# Charge condition for zero-voltage switching of a GaN half-bridge

## What I want to show

Two identical GaN transistors form a half-bridge between ground and a fixed bus voltage $V_{bus}$. An inductor $L$ joins their common switching node to a fixed voltage $V_o$. The low-side transistor turns off while a current $I\ge 0$ flows from the inductor into the node. I want the condition under which this current lifts the node from $0$ to $V_{bus}$, so that the high-side transistor can turn on with no voltage across it. The result will be

$$\frac{1}{2}LI^2\ \ge\ Q_{oss}(V_{bus})\,(V_{bus}-2V_o).$$

It contains the output charge of one transistor at the bus voltage, but neither the shape of the capacitance curve nor the stored energy.

## Premises and signs

1. Voltages are measured from ground. The node voltage is $v$, and $0<V_o<V_{bus}$. The current $i$ counts positive when it flows through the inductor into the node.
2. During the transition both channels are off, with each gate shorted to its own source. Each transistor is then a two-terminal capacitor between drain and source.
3. The charge of this capacitor is a single-valued function $Q_{oss}(u)$ of the drain-source voltage $u$, with $Q_{oss}(0)=0$. Its slope $C(u)=dQ_{oss}/du$ is continuous and positive for $0\le u\le V_{bus}$. Trapping that would make the charge depend on history is thereby excluded.
4. There is no resistance in the loop, no leakage, and no other capacitance at the node. The inductance is constant.
5. If a transistor voltage reaches zero and the current would drive it negative, the transistor conducts in reverse with zero voltage drop.
6. At turn-on a channel becomes an ideal switch, reached as the limit of a growing positive conductance.

I abbreviate $Q\equiv Q_{oss}(V_{bus})$. This is the charge of one transistor, not of the pair.

## Circuit equations

The low-side transistor sees the voltage $v$ and the high-side transistor sees $V_{bus}-v$. The current that charges the low side leaves the node towards ground. The current that charges the high side arrives from the bus. Kirchhoff's current law at the node therefore reads

$$i+\frac{d}{dt}Q_{oss}(V_{bus}-v)=\frac{d}{dt}Q_{oss}(v).$$

The chain rule gives $\frac{d}{dt}Q_{oss}(V_{bus}-v)=-C(V_{bus}-v)\,\dot v$. Moving this term to the right, I get

$$i=C_\Sigma(v)\,\frac{dv}{dt},\qquad C_\Sigma(v)=C(v)+C(V_{bus}-v).$$

The two capacitances add because a rising node charges one transistor and discharges the other. The inductor has $V_o$ at one end and $v$ at the other, so with my sign for $i$

$$L\frac{di}{dt}=V_o-v.$$

The current grows while the node is below $V_o$ and shrinks once the node is above it.

## Eliminating time

I multiply the inductor equation by $i$ and use the node equation on the right:

$$\frac{d}{dt}\left(\frac{1}{2}Li^2\right)=(V_o-v)\,i=(V_o-v)\,C_\Sigma(v)\,\frac{dv}{dt}.$$

The right side is the time derivative of a function of $v$ alone. Integrating from turn-off, where $v=0$ and $i=I$, gives

$$\frac{1}{2}Li^2=F(v),\qquad F(v)=\frac{1}{2}LI^2+\int_0^v(V_o-u)\,C_\Sigma(u)\,du.$$

This holds at each point of the free motion, whichever way the node is moving. Since the left side is a square, the node can reach only voltages at which $F(v)\ge 0$.

## The integral over the full swing

At $v=V_{bus}$ I need two integrals. The first is the charge that has to enter the node:

$$\int_0^{V_{bus}}C_\Sigma(u)\,du=\int_0^{V_{bus}}C(u)\,du+\int_0^{V_{bus}}C(V_{bus}-u)\,du=2Q.$$

In the second term the substitution $w=V_{bus}-u$ restores the first one, so each contributes $Q$.

The other integral is weighted with the voltage. The same substitution in its second part gives

$$\int_0^{V_{bus}}u\,C_\Sigma(u)\,du=\int_0^{V_{bus}}u\,C(u)\,du+\int_0^{V_{bus}}(V_{bus}-w)\,C(w)\,dw=V_{bus}Q.$$

The two integrals of voltage times capacitance cancel. Each of them equals the energy stored in one transistor at $V_{bus}$, which explains why that energy will be missing from the result. The cancellation uses the premise that the transistors are identical.

Together,

$$F(V_{bus})=\frac{1}{2}LI^2+2V_oQ-V_{bus}Q=\frac{1}{2}LI^2-Q\,(V_{bus}-2V_o).$$

The requirement $F(V_{bus})\ge 0$ is the stated inequality. So far I have shown that it is necessary: if it fails, the free motion cannot arrive at $V_{bus}$.

## Why the end point is enough

For sufficiency I have to exclude a stall on the way. The slope of $F$ is

$$F'(v)=(V_o-v)\,C_\Sigma(v),$$

and $C_\Sigma>0$. Hence $F$ rises strictly from $0$ to $V_o$ and falls strictly from $V_o$ to $V_{bus}$. This leaves two cases.

- For $0<v\le V_o$, $F(v)>F(0)=\frac{1}{2}LI^2\ge 0$.
- For $V_o\le v<V_{bus}$, $F(v)>F(V_{bus})\ge 0$, if the inequality holds.

So $F$ is positive at each interior voltage and the current cannot vanish there. If $I>0$, the node starts to rise at once. If $I=0$, the inductor equation gives $di/dt=V_o/L>0$ at the start, so a positive current builds up and the node leaves zero. In both cases $i$ stays positive and $v$ keeps rising until it arrives.

The arrival must also take a finite time. From $dt=C_\Sigma\,dv/i$,

$$t_{tr}=\int_0^{V_{bus}}\frac{C_\Sigma(v)\,dv}{\sqrt{2F(v)/L}}.$$

The integrand can diverge at an end where $F$ vanishes. Let $C_{min}>0$ be the smallest value of $C_\Sigma$ on the interval. If $I=0$, then for $v<V_o$

$$F(v)\ge (V_o-v)\,C_{min}\,v,$$

so the integrand grows no faster than a constant times $v^{-1/2}$ near zero. If $F(V_{bus})=0$, then for $v>V_o$

$$F(v)=\int_v^{V_{bus}}(u-V_o)\,C_\Sigma(u)\,du\ \ge\ (v-V_o)\,C_{min}\,(V_{bus}-v),$$

and the integrand grows no faster than a constant times $(V_{bus}-v)^{-1/2}$ near the bus. Both singularities are integrable, so $t_{tr}$ is finite. The condition is therefore necessary and sufficient, including the case of equality.

## What the condition says

For $V_o<V_{bus}/2$ the right side is positive and there is a least starting current,

$$I_{min}=\sqrt{\frac{2Q\,(V_{bus}-2V_o)}{L}}.$$

For $V_o\ge V_{bus}/2$ the right side is zero or negative. The inequality then holds for each $I\ge 0$, and the transition can complete even from zero initial current.

The current on arrival follows from $F(V_{bus})$:

$$\frac{1}{2}LI_f^2=\frac{1}{2}LI^2+Q\,(2V_o-V_{bus}).$$

## Why arrival makes the turn-on lossless

Suppose the high-side channel turns on while the node is at $v_1\le V_{bus}$. Its channel current $i_{ch}$ joins $i$ at the node, so $i_{ch}=C_\Sigma\dot v-i$. The energy dissipated in the channel is

$$\int(V_{bus}-v)\,i_{ch}\,dt=\int_{v_1}^{V_{bus}}(V_{bus}-v)\,C_\Sigma(v)\,dv-\int(V_{bus}-v)\,i\,dt.$$

For an ideal switch the node jumps in a time that tends to zero while $i$ stays finite. The last integral tends to zero, which leaves

$$E_{loss}=\int_{v_1}^{V_{bus}}(V_{bus}-v)\,C_\Sigma(v)\,dv.$$

The integrand is positive below $V_{bus}$. Thus the loss vanishes for $v_1=V_{bus}$ and is positive for any lower voltage. For a node that has not moved at all, $v_1=0$, the two integrals found above give $E_{loss}=2V_{bus}Q-V_{bus}Q=V_{bus}Q$.

## Check by an energy account

I can recover the final balance without integrating along the path.

- The charge $2Q$ passes from the source $V_o$ through the inductor to the node. The source delivers $2V_oQ$.
- The high-side transistor starts with charge $Q$ and ends with none. Its bus terminal returns $Q$ to the bus, which absorbs $V_{bus}Q$.
- At the start the high side is charged to $V_{bus}$ and the low side is empty. At the end the roles are exchanged. The energy stored in the pair is the same before and after.

Conservation of energy then requires

$$\frac{1}{2}LI^2+2V_oQ=V_{bus}Q+\frac{1}{2}LI_f^2,$$

which is the arrival formula again. The factor 2 in front of $V_o$ comes from the two transistors that the inductor current must serve, while the bus exchanges charge with one of them.

## Check by a solvable case

Let each transistor have a constant capacitance $C_0$. Then $Q=C_0V_{bus}$, and the two circuit equations combine to

$$2LC_0\,\ddot v+v=V_o.$$

With $v(0)=0$ and $2C_0\dot v(0)=I$ the solution is

$$v(t)=V_o(1-\cos\omega t)+IZ\sin\omega t,\qquad \omega=\frac{1}{\sqrt{2LC_0}},\quad Z=\sqrt{\frac{L}{2C_0}}.$$

The free swing peaks at $V_o+\sqrt{V_o^2+I^2Z^2}$. It reaches the bus if

$$\sqrt{V_o^2+I^2Z^2}\ \ge\ V_{bus}-V_o.$$

Both sides are positive, so I may square them. The terms $V_o^2$ cancel and

$$\frac{LI^2}{2C_0}\ge V_{bus}(V_{bus}-2V_o).$$

Multiplication by $C_0$ turns this into the general condition with $Q=C_0V_{bus}$.

## The falling edge

A bridge also has to bring the node down. Let a current $J\ge0$ flow out of the node when the high side turns off at $v=V_{bus}$. I define $v'=V_{bus}-v$, $i'=-i$ and $V_o'=V_{bus}-V_o$. Since $C_\Sigma(V_{bus}-v)=C_\Sigma(v)$, the primed quantities obey

$$i'=C_\Sigma(v')\,\frac{dv'}{dt},\qquad L\frac{di'}{dt}=V_o'-v'.$$

These are the equations of the rising edge. Its condition, with $V_o$ replaced by $V_{bus}-V_o$, becomes

$$\frac{1}{2}LJ^2\ \ge\ Q\,(2V_o-V_{bus}).$$

A voltage $V_o$ that helps one edge hinders the other by the same energy. Both edges can complete from zero current if and only if $V_o=V_{bus}/2$.

## The midpoint case and its time limit

Now I set $V_o=V_{bus}/2$. The energy condition reduces to $I^2\ge0$ and is met, but the gate timing still needs attention.

The factor $V_{bus}/2-u$ is odd about the midpoint and $C_\Sigma(u)$ is even about it. Hence $F(V_{bus}-v)=F(v)$: the current rises to a maximum $i_{mid}$ at $v=V_{bus}/2$ and returns to $I$ on arrival. Throughout the transition $I\le i\le i_{mid}$. The charge delivered is $\int i\,dt=2Q$, so for $I>0$

$$\frac{2Q}{i_{mid}}\le t_{tr}\le\frac{2Q}{I}.$$

The upper bound uses charge and current alone and holds for any capacitance curve within the premises.

After arrival the high side conducts in reverse and holds the node at $V_{bus}$. The inductor equation makes the current fall at the rate $V_{bus}/(2L)$, so it reaches zero after a further time $2LI/V_{bus}$. The dead time $t_d$, counted from the turn-off of the low side to the turn-on of the high side, may therefore lie anywhere in

$$t_{tr}\le t_d\le t_{tr}+\frac{2LI}{V_{bus}}.$$

The magnetising current supplies $I$. I take a transformer whose secondary carries no current, so that $L$ is the inductance seen at the primary, and a half-wave symmetric cycle. During the time $t_c$ for which the node is held at zero, reverse conduction included, the voltage across $L$ is $V_{bus}/2$. The current then runs from $-I$ to $I$, so

$$2I=\frac{V_{bus}\,t_c}{2L},\qquad I=\frac{V_{bus}\,t_c}{4L}.$$

With this current the permitted window for the turn-on has the width $2LI/V_{bus}=t_c/2$.

## Numerical illustration: a resonant bridge at the midpoint

I consider a model bridge with $V_{bus}$ = 400 V, $L$ = 100 µH, $t_c$ = 1000 ns and a dead time of 100 ns. The series capacitor is a fixed source at $V_{bus}/2$ = 200 V. For each transistor I assume the capacitance

$$C(u)=C_a+C_b\left(1-\frac{u}{V_{bus}}\right)^2,$$

with assumed values $C_a$ = 50 pF and $C_b$ = 150 pF. The numbers below belong to this model.

**Charge.** Integration over the full voltage gives

$$Q=V_{bus}\left(C_a+\frac{C_b}{3}\right),$$

which is 40 nC. The inductor must deliver twice this, 80 nC.

**Starting current.** The ramp formula gives $I$ = 1 A. The inductor then stores 50 µJ, while the right side of the energy condition is zero.

**Current during the swing.** With $x=v/V_{bus}$ and $z=x(1-x)$ the summed capacitance is $C_\Sigma=2C_a+C_b(1-2z)$. Since $dz=(1-2x)\,dx$, the integral in $F$ is elementary and

$$i^2=I^2+\frac{V_{bus}^2}{L}\left[(2C_a+C_b)z-C_bz^2\right].$$

At the midpoint $z=1/4$, which gives $i_{mid}$ = 1.04 A.

**Transition time.** The charge bounds place $t_{tr}$ between 76.8 ns and 80 ns. The integral

$$t_{tr}=V_{bus}\int_0^1\frac{C_\Sigma}{i}\,dx$$

gives 77.9 ns. The window for turning on the high side extends from there to 578 ns. The chosen dead time lies inside it, so the turn-on is lossless. The full period is $2(t_c+t_{tr})$, or 2160 ns.

**Zero starting current.** For a single transition with $I=0$ I substitute $x=\sin^2\varphi$. Then $dx=2\sqrt z\,d\varphi$ with $z=\frac14\sin^2 2\varphi$, and the factor $\sqrt z$ cancels:

$$t_0=2\sqrt L\int_0^{\pi/2}\frac{2C_a+C_b(1-2z)}{\sqrt{2C_a+C_b-C_bz}}\,d\varphi.$$

This gives 438 ns. The node does reach the bus without any initial current, as the energy condition says, but it needs longer than the chosen dead time. A turn-on after 100 ns would then find the node still below the bus and dissipate energy. In this bridge the magnetising current is needed to finish the transition within the dead time, not to supply missing energy.

The transition time $t_{tr}$ is plotted against the starting current $I$, now varied independently of $t_c$, with $V_{bus}$ = 400 V, $V_o=V_{bus}/2$, $L$ = 100 µH and the same model capacitance. At small currents it levels off towards $t_0$ = 438 ns, while at large currents it approaches the charge bound $2Q/I$. The transition fits into the dead time of 100 ns only where the full curve lies below the dead-time line.

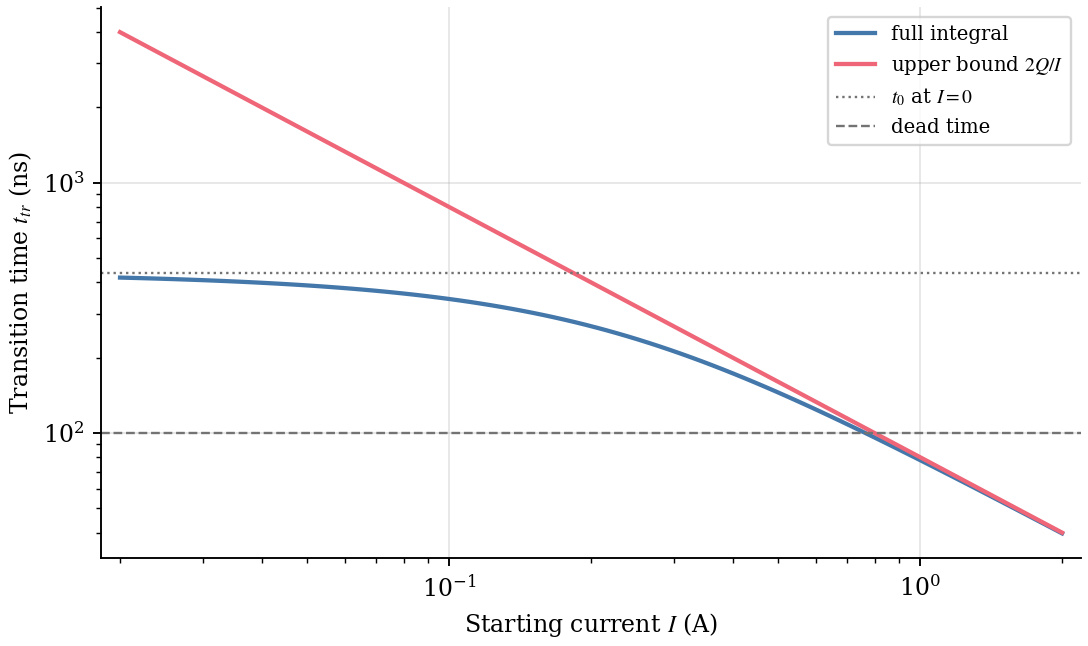

